# Subthreshold slope and standby leakage from the charge lost to decaying wordline bumps

## Question

I am working through an exercise on row disturbance in a model DRAM array. A neighbouring row switches and lifts the gate of a victim cell at the far end of its resistive wordline. The gate voltage, measured from its hold level, jumps to $V_x$ and then relaxes as $V_x e^{-t/\tau}$ with $\tau$ = 10 ns. The temperature is 350 K and may be taken as exact.

Each run applies 100000 bumps, and each bump has died out before the next begins. A control run of equal length without bumps is subtracted, so the readings contain the extra loss alone. They are given in elementary charges per run, averaged over 400 runs. The numbers were made for the exercise and rounded as data are:

| Bump amplitude (mV) | Extra charge lost per run (units of $e$) |
|---:|---:|
| 150 | 490 |
| 225 | 2100 |
| 300 | 10100 |

The stated standard errors are:

- 3 % on each averaged charge, independent from reading to reading and with rounding included;
- 2 % on the voltage scale, common to all three amplitudes;
- 5 % on $\tau$.

I have to find the subthreshold ideality factor $n$ and the standby current $I_0$ of the access transistor. I took the slope of $\ln Q$ against $V_x$ between the outer readings, set it equal to $q/(nkT)$, and got $n$ = 1.64. Is that legitimate? And how do the errors in the data reach $n$ and $I_0$?

## Answer

The slope method gives too large an $n$, because a higher bump also spends less time near its peak current. Integrating over the decay corrects this. The outer two readings then fix both parameters, and the middle one is left as a test.

### 1. Charge from one bump

Take the access transistor to be in subthreshold throughout, with a current that follows the gate without delay and doesn't depend on the slowly changing cell voltage:

$$I(t)=I_0\exp\!\left[\frac{qV_g(t)}{nkT}\right],\qquad V_g(t)=V_xe^{-t/\tau}.$$

Here $q=e$ is the elementary charge, $I_0$ is the current at the hold level, and $Q$ counts the magnitude of the extra charge lost. With $v=qV_x/(nkT)$,

$$Q=I_0\int_0^\infty\left[\exp\!\left(ve^{-t/\tau}\right)-1\right]dt .$$

The $-1$ is the control run. Substituting $u=ve^{-t/\tau}$, so that $dt=-\tau\,du/u$, gives

$$Q=I_0\tau F(v),\qquad F(v)=\int_0^v\frac{e^u-1}{u}\,du=\mathrm{Ei}(v)-\ln v-\gamma ,$$

where $\gamma$ is Euler's constant. Expanding the exponential and integrating term by term gives

$$F(v)=\sum_{k=1}^{\infty}\frac{v^k}{k\,k!}.$$

Hence $F\to v$ for small $v$. For large $v$ the integral is dominated by its upper end, and $F\to e^v/v$.

### 2. Removing the unknown current

Label the 150 mV reading 1 and the 300 mV reading 2. Both runs have the same number of bumps, the same $I_0$ and the same $\tau$, so these cancel in the ratio. The amplitudes differ by a factor of 2. Writing $x=v_1$,

$$\rho=\frac{Q_2}{Q_1}=\frac{F(2x)}{F(x)} .$$

The data give $\rho$ = 20.6. This is one equation for one unknown, but does it have one solution? Define the logarithmic slope

$$s(v)=\frac{d\ln F}{d\ln v}=\frac{e^v-1}{F(v)}=\frac{\sum_k k\,c_k}{\sum_k c_k},\qquad c_k=\frac{v^k}{k\,k!}.$$

So $s$ is the mean of $k$ under the positive weights $c_k$. Differentiating once more gives the variance of $k$ under the same weights:

$$v\,\frac{ds}{dv}=\langle k^2\rangle-\langle k\rangle^2>0 .$$

Therefore $s$ rises with $v$, and

$$\frac{d\ln\rho}{d\ln x}=s(2x)-s(x)>0 .$$

The ratio climbs steadily from 2 at $x\to0$ to infinity at $x\to\infty$. Any measured ratio above 2 corresponds to one value of $x$.

### 3. Solving for $n$ and $I_0$

At $x=3$ the right-hand side is 10.1, and at $x=4$ it is 24.8, so the root lies between them. Numerical solution gives

$$x=v_1=\frac{qV_1}{nkT},$$

with $x$ = 3.803. The thermal voltage $kT/q$ is 30.2 mV, hence

**$n$ = 1.31.**

The current follows from reading 1. If $N$ is the number of bumps and $m_1$ the number of elementary charges lost per run,

$$I_0=\frac{m_1e}{N\tau F(v_1)} .$$

With $F(v_1)$ = 15.2, this gives

**$I_0$ = 5.16 × 10⁻¹⁵ A.**

### 4. Where the straight-line slope goes wrong

Write the charge as a peak current multiplied by an effective duration:

$$Q=I_0e^v\,t_{\rm eff},\qquad t_{\rm eff}=\tau e^{-v}F(v).$$

Then

$$\ln\rho=(v_2-v_1)+\ln\frac{t_{\rm eff,2}}{t_{\rm eff,1}} .$$

The slope method drops the last term. Here the effective duration falls from 3.39 ns for the small bump to 1.56 ns for the large one. The logarithm is negative, so $\ln\rho$ is smaller than $v_2-v_1$, and the slope method overestimates $n$.

The cause is visible near the peak. For $t\ll\tau$ the exponent is $v-vt/\tau$, so the current starts to fall with time constant $\tau/v$, not $\tau$.

Using the large-bump form $F\approx e^v/v$ for both readings would give $\rho\approx e^x/2$, or $x\approx\ln(2\rho)$. That yields $n$ = 1.34. It repairs most of the discrepancy, but the remaining shift of 2.3 % exceeds the error that the charge readings cause in $n$, derived next. The full $F$ is therefore worth using.

The ideality factor $n$ is varied in the plot, which shows the charge ratio $\rho$ from the full $F$, the large-bump form and the slope method, for bumps of 150 and 300 mV at 350 K. The three curves meet the measured ratio at $n$ = 1.31, 1.34 and 1.64, respectively.

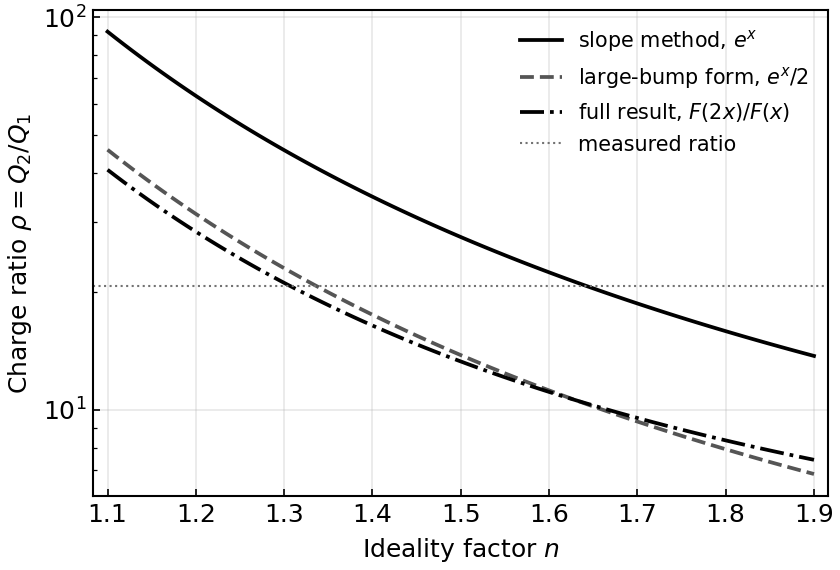

### 5. How the errors carry through

Let $g$ be the common voltage scale, with nominal value 1, so that $v_i=qgV_i/(nkT)$. For small errors, the logarithm of $Q_i=I_0\tau F(v_i)$ gives

$$\delta\ln Q_i=\delta\ln I_0+\delta\ln\tau+s_i\left(\delta\ln g-\delta\ln n\right),\qquad s_i=s(v_i).$$

Subtracting the equation for reading 1 from that for reading 2 removes $I_0$ and $\tau$:

$$\boxed{\delta\ln n=\delta\ln g-\frac{\delta\ln Q_2-\delta\ln Q_1}{s_2-s_1}}$$

Putting this back into the first equation removes $g$:

$$\boxed{\delta\ln I_0=\frac{s_2\,\delta\ln Q_1-s_1\,\delta\ln Q_2}{s_2-s_1}-\delta\ln\tau}$$

A wrong voltage scale thus goes straight into $n$ and leaves $I_0$ alone. A wrong decay time does the reverse.

For independent charge errors of equal relative size $\sigma_Q$, the variances add:

$$\sigma_{\ln n}^2=\sigma_g^2+\frac{2\sigma_Q^2}{(s_2-s_1)^2},\qquad
\sigma_{\ln I_0}^2=\sigma_\tau^2+\frac{s_1^2+s_2^2}{(s_2-s_1)^2}\,\sigma_Q^2 .$$

The slopes are $s_1$ = 2.88 and $s_2$ = 6.41. The resulting budget is:

| Source | Error in $n$ (%) | Error in $I_0$ (%) |
|---|---:|---:|
| Charge readings | 1.2 | 6.0 |
| Voltage scale | 2 | 0 |
| Decay time | 0 | 5 |
| Combined | 2.3 | 7.8 |

So the answer with standard errors is

- $n$ = 1.31 ± 0.03;
- $I_0$ = 5.2 × 10⁻¹⁵ A, with a relative error of 7.8 %.

The voltage scale is the larger contribution to the error in $n$. For $I_0$ it is the charge readings, because their errors are amplified when the fit extends back to zero bump.

The denominator $s_2-s_1$ also shows how the experiment can fail. If both bumps are small, $s_1$ and $s_2$ both approach 1 and the errors diverge. In that limit

$$Q\to I_0\tau\,\frac{qV_x}{nkT},$$

so the readings determine the quotient $I_0/n$ but can't separate its two parts.

### 6. Testing the model with the middle reading

The 225 mV reading, labelled 3, hasn't been used. Its predicted value is

$$Q_3=Q_1\frac{F(v_3)}{F(v_1)},\qquad v_3=\frac{V_3}{V_1}\,v_1 ,$$

which gives 2130 elementary charges per run, against the reading of 2100.

To judge the difference, carry the errors through this formula as well. Since $v_1$ is found from the ratio $\rho$,

$$\delta\ln v_1=\frac{\delta\ln Q_2-\delta\ln Q_1}{s_2-s_1},$$

and therefore

$$\delta\ln Q_3^{\rm pred}=(1-b)\,\delta\ln Q_1+b\,\delta\ln Q_2,\qquad b=\frac{s_3-s_1}{s_2-s_1}.$$

Neither $\tau$ nor the voltage scale appears: their errors are absorbed by the fitted $I_0$ and $n$. With $b$ = 0.468, the standard error of the logarithmic difference between reading and prediction is

$$\sigma_Q\sqrt{1+(1-b)^2+b^2},$$

or 3.7 %. The actual difference has magnitude 1.3 %, which is smaller. The middle reading is consistent with the model.

The test checks the shape of $F$, but it can't reveal a wrong voltage scale or decay time, because both cancel from the prediction.